# Lateral decay length of excess interstitials in a thin silicon film

Consider a silicon film in which an implanted region releases self-interstitials during an anneal. The interstitials diffuse sideways into the unimplanted part of the film, are reflected at its bottom face and recombine at its top face. We derive the length over which their excess decays along the film, and show that the same length governs the lateral reach of transient enhanced dopant diffusion.

## Premises and boundary-value problem

The film occupies $0\le z\le h$, with the bottom face at $z=0$ and the top face at $z=h$. The lateral coordinate $y$ is measured from the edge of the implanted region, and the unimplanted film extends over all $y>0$. Nothing depends on the third coordinate. Let $C$ be the interstitial concentration, $C^*$ its equilibrium value, and $u=C-C^*$ the excess. The model rests on four premises.

1. **Transport.** The temperature is uniform and constant in time. The interstitial flux is $\mathbf J=-D\nabla C$, with no drift term. The diffusivity $D$ is isotropic, and both $D$ and $C^*$ are constants.
2. **Interior.** For $y>0$ no interstitials are created, trapped or annihilated inside the film.
3. **Faces.** No interstitials cross the bottom face. The top face absorbs a net flux $k_s u$, where the surface recombination velocity $k_s$ is a positive constant.
4. **Source.** The implanted region holds the excess on the plane $y=0$ at a time-independent profile $u_s(z)$, which is piecewise continuous, non-negative and positive over some interval. The excess has reached a steady state and remains bounded as $y\to\infty$.

By premises 1 and 2, conservation of interstitials reads $\partial C/\partial t=-\nabla\cdot\mathbf J$. Since $C^*$ is constant, this is

$$
\frac{\partial u}{\partial t}=D\left(\frac{\partial^2u}{\partial y^2}+\frac{\partial^2u}{\partial z^2}\right). \tag{1}
$$

In the steady state of premise 4 the left side vanishes, and the excess obeys Laplace's equation,

$$
\frac{\partial^2u}{\partial y^2}+\frac{\partial^2u}{\partial z^2}=0 . \tag{2}
$$

The outward normal of the top face points along $+z$, so the flux leaving the film there is $-D\,\partial u/\partial z$. Premise 3 equates it to $k_su$ and sets the flux through the bottom face to zero:

$$
\left.\frac{\partial u}{\partial z}\right|_{z=0}=0,\qquad
\left.\frac{\partial u}{\partial z}\right|_{z=h}=-\frac{u(y,h)}{L_s},\qquad
L_s\equiv\frac{D}{k_s}. \tag{3}
$$

Equation (3) defines the surface recombination length $L_s$. Geometrically, the tangent to the depth profile at the top face reaches zero at a distance $L_s$ above that face. The diffusivity enters (2) and (3) through $L_s$ and in no other way, so the geometry and the surface together supply one dimensionless parameter,

$$
\beta=\frac{h}{L_s}=\frac{k_sh}{D}. \tag{4}
$$

We call the recombination weak when $\beta\ll1$ and strong when $\beta\gg1$. The limit $L_s\to0$, in which (3) forces $u(y,h)=0$, is called a perfect sink.

We seek a solution that is twice continuously differentiable for $y>0$, up to and including both faces, and that tends to $u_s$ in the mean square as $y\to0$. The norm and the thickness average of a function $f(z)$ are written

$$
\|f\|^2=\int_0^h f^2\,dz,\qquad \bar f=\frac1h\int_0^h f\,dz .
$$

## Depth modes

### The eigenvalue condition

A product $Y(y)\varphi(z)$ satisfies (2) if $Y''/Y=-\varphi''/\varphi$. The left side is independent of $z$ and the right side is independent of $y$, so both equal a constant $\mu$. With (3), the depth factor must solve

$$
-\varphi''=\mu\varphi,\qquad \varphi'(0)=0,\qquad \varphi'(h)=-\frac{\varphi(h)}{L_s}. \tag{5}
$$

This is a regular Sturm–Liouville problem: the interval is finite, the coefficients are constant, and the boundary conditions are real and separated. By the Sturm–Liouville theorem its eigenvalues are real and its eigenfunctions form a complete set for square-integrable functions on $0\le z\le h$.

To find the sign of $\mu$, multiply (5) by $\varphi$ and integrate by parts:

$$
\mu\int_0^h\varphi^2\,dz=\int_0^h\varphi'^2\,dz-\big[\varphi\varphi'\big]_0^h
=\int_0^h\varphi'^2\,dz+\frac{\varphi(h)^2}{L_s}.
$$

Neither term on the right is negative. If both vanished, $\varphi$ would be a constant with $\varphi(h)=0$, which is no eigenfunction. Every eigenvalue is therefore positive, and we write $\mu=q^2$ with $q>0$.

The general solution of $\varphi''=-q^2\varphi$ is a combination of $\cos qz$ and $\sin qz$. The condition at $z=0$ removes the sine, leaving $\varphi=\cos qz$. The condition at $z=h$ becomes

$$
q\sin qh=\frac{\cos qh}{L_s}.
$$

If $\cos qh$ were zero, this equation would require $\sin qh=0$ as well, which is impossible. We may thus divide by $\cos qh$ and obtain

$$
q\tan qh=\frac1{L_s},\qquad\text{or}\qquad \xi\tan\xi=\beta\quad\text{with}\quad \xi=qh. \tag{6}
$$

### Location of the roots

Let $n=0,1,2,\dots$ On each interval $n\pi<\xi<n\pi+\pi/2$ the function $\xi\tan\xi$ has the positive derivative $\tan\xi+\xi/\cos^2\xi$, and it runs from $0$ to $+\infty$. It therefore takes the value $\beta$ once in each such interval. On the remaining intervals, $n\pi+\pi/2<\xi<(n+1)\pi$, it is negative and cannot equal $\beta$. The positive roots of (6) are thus a sequence $\xi_n=q_nh$ with

$$
n\pi<\xi_n<n\pi+\frac{\pi}{2}. \tag{7}
$$

Two consequences follow. First, $\xi_0<\pi/2$, so the fundamental mode $\cos q_0z$ is positive throughout the film. Second, $\xi_1>\pi$, so the two lowest roots are separated by a gap that stays open for every $L_s$:

$$
q_1-q_0>\frac{\pi}{2h}. \tag{8}
$$

### Orthogonality and norm

Write $\varphi_n=\cos q_nz$. From (5), the derivative of $\varphi_m\varphi_n'-\varphi_m'\varphi_n$ is $(q_m^2-q_n^2)\varphi_m\varphi_n$. Integration across the film gives

$$
(q_m^2-q_n^2)\int_0^h\varphi_m\varphi_n\,dz=\big[\varphi_m\varphi_n'-\varphi_m'\varphi_n\big]_0^h=0 .
$$

The bracket vanishes at the bottom because both derivatives are zero there. It vanishes at the top because each of its two terms equals $-\varphi_m(h)\varphi_n(h)/L_s$. Different modes are therefore orthogonal.

The relation $\tan\xi_n=\beta/\xi_n$ implies

$$
\sin^2\xi_n=\frac{\beta^2}{\xi_n^2+\beta^2},\qquad
\sin\xi_n\cos\xi_n=\frac{\beta\,\xi_n}{\xi_n^2+\beta^2}, \tag{9}
$$

and the squared norm of a mode is

$$
N_n=\int_0^h\cos^2q_nz\,dz=\frac h2\left(1+\frac{\sin\xi_n\cos\xi_n}{\xi_n}\right)
=\frac h2\,\frac{\xi_n^2+\beta^2+\beta}{\xi_n^2+\beta^2}. \tag{10}
$$

## The steady solution and its far field

By completeness, any solution can be expanded at each $y$ as $u=\sum_n a_n(y)\varphi_n(z)$, with

$$
a_n(y)=\frac1{N_n}\int_0^h u(y,z)\,\varphi_n(z)\,dz .
$$

Differentiate this integral twice with respect to $y$, use (2), and integrate twice by parts in $z$:

$$
N_na_n''=-\int_0^h\varphi_n\frac{\partial^2u}{\partial z^2}\,dz
=-\left[\varphi_n\frac{\partial u}{\partial z}-\varphi_n'u\right]_0^h-\int_0^h\varphi_n''\,u\,dz .
$$

The bracket is zero because $u$ and $\varphi_n$ obey the same conditions at both faces. With $\varphi_n''=-q_n^2\varphi_n$, the last term equals $q_n^2N_na_n$. Hence $a_n''=q_n^2a_n$, and $a_n$ is a combination of $e^{-q_ny}$ and $e^{+q_ny}$. Boundedness excludes the growing exponential, and the source fixes the amplitude of the decaying one:

$$
u(y,z)=\sum_{n=0}^\infty A_n\cos(q_nz)\,e^{-q_ny},\qquad
A_n=\frac1{N_n}\int_0^h u_s(z)\cos q_nz\,dz . \tag{11}
$$

Every coefficient has been determined, so the problem has at most one solution. To see that (11) is a solution, note that (10) gives $N_n>h/2$. The Cauchy–Schwarz inequality then bounds all amplitudes by $|A_n|\le\|u_s\|\sqrt{2/h}$. Since $q_n>n\pi/h$, the series and its term-by-term derivatives converge uniformly beyond any positive distance from the source. Each term satisfies (2) and (3), and so does the sum. Parseval's identity shows that the sum tends to $u_s$ in the mean square as $y\to0$.

Now separate the fundamental term,

$$
u^{(0)}(y,z)=A_0\cos(q_0z)\,e^{-q_0y}.
$$

Its amplitude is positive, because the integrand of $A_0$ is the product of the non-negative source and the positive fundamental mode. For the remainder, Parseval's identity and $q_n\ge q_1$ for $n\ge1$ give

$$
\|u-u^{(0)}\|^2=\sum_{n\ge1}A_n^2N_n\,e^{-2q_ny}\le\|u_s\|^2\,e^{-2q_1y}.
$$

Taking the square root and dividing by $\|u^{(0)}\|=A_0\sqrt{N_0}\,e^{-q_0y}$, we find

$$
\frac{\|u-u^{(0)}\|}{\|u^{(0)}\|}\le\frac{\|u_s\|}{A_0\sqrt{N_0}}\;e^{-(q_1-q_0)y}. \tag{12}
$$

By (8), this relative remainder falls faster than $e^{-\pi y/2h}$. The shape of the source is thus lost over a distance set by the film thickness, and the fundamental term survives. Under premises 1 to 4 the far field is

$$
\boxed{\;u(y,z)\simeq A_0\cos(q_0z)\,e^{-y/\lambda},\qquad \lambda=\frac1{q_0},\qquad q_0\tan q_0h=\frac1{L_s}\;} \tag{13}
$$

where $q_0$ is the smallest positive root and the error is bounded by (12). The source sets the amplitude $A_0$. The lateral decay length $\lambda$ is fixed by $h$ and $L_s$ and is the same for every admissible source.

## Dependence on thickness and surface recombination

### Inverse relations

Putting $q_0=1/\lambda$ in (13) and using $0<h/\lambda<\pi/2$, we can solve for either of the other two lengths:

$$
L_s=\lambda\cot\frac h\lambda,\qquad h=\lambda\arctan\frac{\lambda}{L_s}. \tag{14}
$$

At fixed $h$, the first expression is a product of two positive increasing functions of $\lambda$. It rises from zero to infinity as $\lambda$ runs from $2h/\pi$ to infinity. Each decay length greater than $2h/\pi$ therefore corresponds to one value of $L_s$, and weaker recombination lengthens the decay. At fixed $L_s$, the second expression also increases with $\lambda$, so a thicker film has a longer decay length.

### Strong recombination and the perfect sink

For the fundamental root, (6) can be rewritten as

$$
\xi_0=\frac\pi2-\arctan\frac{\xi_0}{\beta}.
$$

As $\beta\to\infty$ the arctangent vanishes, since $\xi_0$ is bounded, and $\xi_0\to\pi/2$. A perfect top sink therefore gives

$$
\lambda_{\min}=\frac{2h}{\pi}. \tag{15}
$$

The same value follows from imposing $\varphi(h)=0$ directly: the lowest solution of $\cos qh=0$ fits a quarter of a wavelength between the reflecting bottom and the absorbing top. Because $\xi_0<\pi/2$ for every finite $\beta$, no recombination velocity makes the decay length shorter than (15).

For large but finite $\beta$, the expansion $\arctan s=s+O(s^3)$ gives $\xi_0(1+1/\beta)=\pi/2+O(\beta^{-3})$, so that

$$
\lambda=\frac2\pi\,(h+L_s)\left[1+O(\beta^{-3})\right]. \tag{16}
$$

To this order the film has the decay length of a film of thickness $h+L_s$ with a perfect sink on top.

### Bounds for any recombination strength

Dividing the first relation of (14) by $h$ gives $L_s/h=\cot\xi_0/\xi_0$. The partial-fraction expansion of the cotangent, valid when $\xi$ is not an integer multiple of $\pi$, can be written

$$
\frac{\cot\xi}{\xi}=\frac1{\xi^2}-S(\xi),\qquad
S(\xi)=\sum_{m=1}^\infty\frac{2}{m^2\pi^2-\xi^2}.
$$

Set $\xi=\xi_0=h/\lambda$ and multiply by $h^2$. The eigenvalue condition then takes the form

$$
\lambda^2=hL_s+h^2S(\xi_0). \tag{17}
$$

Every term of $S$ increases with $\xi$ on $0\le\xi\le\pi/2$, so $S(\xi_0)$ lies between the values at the two ends. At the lower end, $\sum m^{-2}=\pi^2/6$ gives $S(0)=1/3$. At the upper end the cotangent vanishes, and $S(\pi/2)=4/\pi^2$. For all positive $h$ and $L_s$, therefore,

$$
hL_s+\frac{h^2}{3}<\lambda^2<hL_s+\frac{4h^2}{\pi^2}. \tag{18}
$$

The upper bound reduces to (15) as $L_s\to0$. The difference between $\lambda^2$ and the lower bound tends to zero as $L_s\to\infty$ at fixed $h$, because $\xi_0$ then tends to zero.

### Weak recombination

Since $\tan\xi>\xi$ on $0<\xi<\pi/2$, equation (6) implies $\xi_0^2<\beta$. The root is thus small when $\beta$ is small, and $\xi\tan\xi=\xi^2+O(\xi^4)$ gives $\xi_0^2=\beta+O(\beta^2)$. Expanding each term of $S$ in powers of $\xi^2$ and using $\sum m^{-4}=\pi^4/90$, we have

$$
S(\xi)=\frac13+\frac{\xi^2}{45}+O(\xi^4).
$$

Substitution in (17), with $h^2=\beta\,hL_s$, yields

$$
\lambda^2=hL_s\left[1+\frac\beta3+\frac{\beta^2}{45}+O(\beta^3)\right],
\qquad
\lambda=\sqrt{hL_s}\left[1+\frac\beta6+O(\beta^2)\right]. \tag{19}
$$

To leading order, the decay length under weak recombination is the geometric mean of the film thickness and the recombination length. By (18), the geometric mean lies below the true decay length for every $\beta$.

The limits (16) and (19) are joined by the full root of (13), plotted here against $L_s$ for a film of thickness $h$ = 100 nm. For $L_s\ll h$ the decay length follows $2(h+L_s)/\pi$ and levels off at the perfect-sink value of 63.7 nm, while for $L_s\gg h$ it approaches the geometric mean $\sqrt{hL_s}$ from above. The two regimes meet near $L_s=h$, where $\beta=1$.

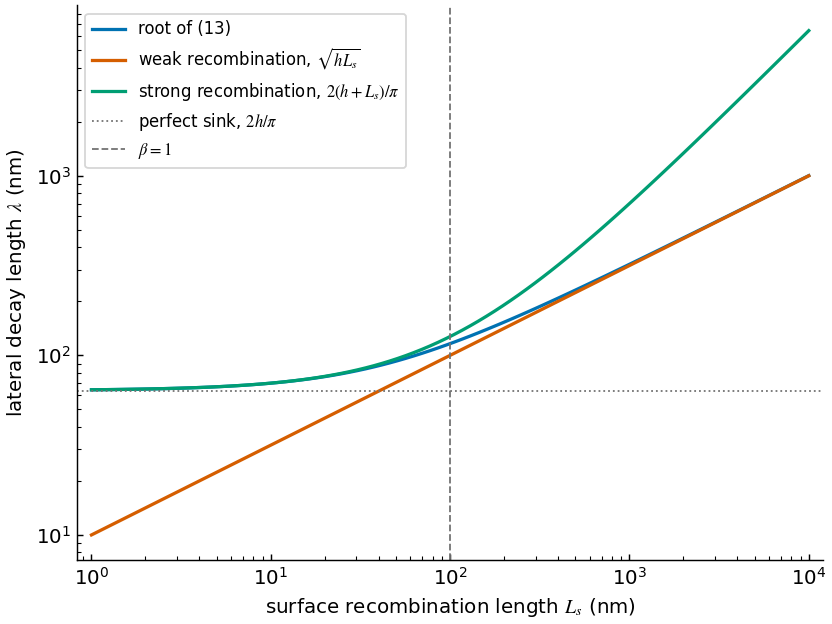

## Particle balance and lifetime

The geometric mean can also be obtained from a balance of interstitials. Integrate (2) across the film and insert the two conditions (3):

$$
Dh\,\frac{d^2\bar u}{dy^2}=k_s\,u(y,h). \tag{20}
$$

The lateral current per unit width is $I=-Dh\,d\bar u/dy$, so (20) states that $-dI/dy$ equals the flux lost through the top face. For the fundamental mode, the average is $\bar u=A_0(\sin\xi_0/\xi_0)\,e^{-y/\lambda}$ and the surface value is $u(y,h)=A_0\cos\xi_0\,e^{-y/\lambda}$. Equation (20) then gives

$$
\lambda^2=hL_s\,\frac{\bar u}{u(y,h)}=hL_s\,\frac{\tan\xi_0}{\xi_0}. \tag{21}
$$

Replacing the surface value by the average would give $\lambda^2=hL_s$. The correction in (17) thus expresses the depletion of the top face relative to the interior. This depletion is small under weak recombination, since the ratio of the excess at the top to that at the bottom satisfies

$$
\cos\xi_0>1-\frac{\xi_0^2}{2}>1-\frac\beta2 .
$$

The decay length is also related to a lifetime. A laterally uniform excess $\cos(q_0z)\,e^{-t/\tau}$ obeys the conditions (3), and it solves (1) when $1/\tau=Dq_0^2$. With (17) and $L_s=D/k_s$,

$$
\lambda=\sqrt{D\tau},\qquad \tau=\frac{h}{k_s}+S(\xi_0)\,\frac{h^2}{D}. \tag{22}
$$

The lateral decay length is therefore the diffusion length belonging to the lifetime of the slowest depth mode. That lifetime is the sum of a surface-reaction time $h/k_s$ and a time of order $h^2/D$ for diffusion across the film.

## A source uniform in depth

For $u_s(z)=u_0$ the integral in (11) is elementary:

$$
A_n=\frac{u_0h}{N_n}\,\frac{\sin\xi_n}{\xi_n}.
$$

The thickness average of $\cos q_nz$ is $\sin\xi_n/\xi_n$. Averaging (11), and using (9) and (10), we obtain

$$
\frac{\bar u(y)}{u_0}=\sum_{n=0}^\infty w_n\,e^{-q_ny},\qquad
w_n=\frac{h\sin^2\xi_n}{N_n\,\xi_n^2}=\frac{2\beta^2}{\xi_n^2\,(\xi_n^2+\beta^2+\beta)}. \tag{23}
$$

All the weights $w_n$ are positive. Since $A_n^2N_n=u_0^2h\,w_n$, Parseval's identity $\sum A_n^2N_n=u_0^2h$ shows that they sum to one. The higher modes together thus carry the weight $1-w_0$, and each of them decays at least as fast as $e^{-q_1y}$. Hence

$$
0<\frac{\bar u(y)}{u_0}-w_0\,e^{-y/\lambda}\le(1-w_0)\,e^{-q_1y}. \tag{24}
$$

For $n\ge1$, equations (7) and (23) give $w_n<2\beta^2/(n\pi)^4$. Summing over these modes,

$$
1-w_0<\frac{2\beta^2}{\pi^4}\sum_{n=1}^\infty\frac1{n^4}=\frac{\beta^2}{45}. \tag{25}
$$

With a uniform source and weak recombination, the single term $w_0e^{-y/\lambda}$ therefore represents $\bar u/u_0$ to within $\beta^2/45$ at every distance, including the edge of the source.

## A transient source and the enhancement of dopant diffusion

Keep premises 1 to 3, and replace premise 4 by a non-negative source $u_s(z,t)$ that acts for a limited time. Suppose that the excess in $y>0$ is zero at $t=0$ and returns to zero as $t\to\infty$. Define the time-integrated excess

$$
U(y,z)=\int_0^\infty u(y,z,t)\,dt ,
$$

and suppose that this integral is bounded and may be differentiated twice under the integral sign. Integrating (1) over all time gives

$$
D\left(\frac{\partial^2U}{\partial y^2}+\frac{\partial^2U}{\partial z^2}\right)=u(y,z,\infty)-u(y,z,0)=0 .
$$

The conditions (3) are linear with constant coefficients, so $U$ obeys them too. Thus $U$ solves the steady problem with the source profile $\int_0^\infty u_s(z,t)\,dt$, which we take to have the properties listed in premise 4. Equations (11) to (13) then hold for $U$, whether or not $u$ itself comes close to a steady state.

To connect $U$ with dopant motion, take a dopant dilute enough to leave the interstitial transport unchanged. Let a fraction $f_I$ of its equilibrium diffusivity $D_A^*$ be carried by interstitials and be proportional to $C/C^*$. Let the remaining fraction keep its equilibrium value. The dopant diffusivity is then

$$
D_A=D_A^*\left[f_I\frac{C}{C^*}+1-f_I\right]=D_A^*\left[1+f_I\frac{u}{C^*}\right].
$$

The extra diffusivity–time product accumulated at a point during the anneal is

$$
\Theta(y,z)=\int_0^\infty(D_A-D_A^*)\,dt=\frac{f_ID_A^*}{C^*}\,U(y,z). \tag{26}
$$

Being proportional to $U$, it decays in the far field as $e^{-y/\lambda}$, with the decay length of (13). The strength and duration of the source enter its amplitude and leave its decay length unchanged.

## Numerical illustration

Take a model silicon film of thickness $h$ = 100 nm with a reflecting bottom, an assumed top recombination length $L_s$ = 1000 nm, and a source uniform in depth. The results below belong to this model. Equation (4) gives $\beta$ = 0.10. Solving (6) in the intervals (7), and evaluating the weights from (23), gives the four lowest modes.

| $n$ | $\xi_n$ | $1/q_n$ (nm) | $w_n$ |
|---|---|---|---|
| 0 | 0.3111 | 321.5 | 0.99979 |
| 1 | 3.1731 | 31.5 | 1.95 × 10⁻⁴ |
| 2 | 6.2991 | 15.9 | 1.27 × 10⁻⁵ |
| 3 | 9.4354 | 10.6 | 2.52 × 10⁻⁶ |

The lateral decay length is $\lambda$ = 321.49 nm, longer than the film thickness and shorter than the recombination length. The bounds (18), which need no root finding, place it between 321.46 nm and 322.57 nm. The geometric mean $\sqrt{hL_s}$ = 316.23 nm is too small by 1.6 percent, and the factor $1+\beta/6$ of (19) raises it to 321.50 nm. In the far field the excess at the top face is 0.952 times that at the bottom face.

The higher modes carry a total weight $1-w_0$ = 2.12 × 10⁻⁴, below the bound $\beta^2/45$ = 2.22 × 10⁻⁴ of (25). From the fundamental term of (23), the thickness-averaged excess falls to one tenth of its source value at the distance $\lambda\ln(10w_0)$ = 740 nm. There, by (24), the higher modes add at most 1.3 × 10⁻¹⁴ to $\bar u/u_0$. By (26), the thickness-averaged extra diffusivity–time product of a dopant falls to one tenth over the same distance for a transient source that is uniform in depth.

With an assumed interstitial diffusivity $D$ = 1 × 10⁻⁸ cm²/s, the recombination velocity is $k_s$ = 1.0 × 10⁻⁴ cm/s. The lifetime (22) is then $\tau$ = 0.103 s, of which the surface-reaction time $h/k_s$ makes up 96.8 percent.

A perfect sink on top of the same film would give $\lambda_{\min}=2h/\pi$ = 63.7 nm, so the weakly recombining surface lengthens the decay by a factor of 5.05. Each further tenfold drop of the far-field excess takes a distance $\lambda\ln10$, which is 740 nm with the weakly recombining surface and 147 nm with the perfect sink.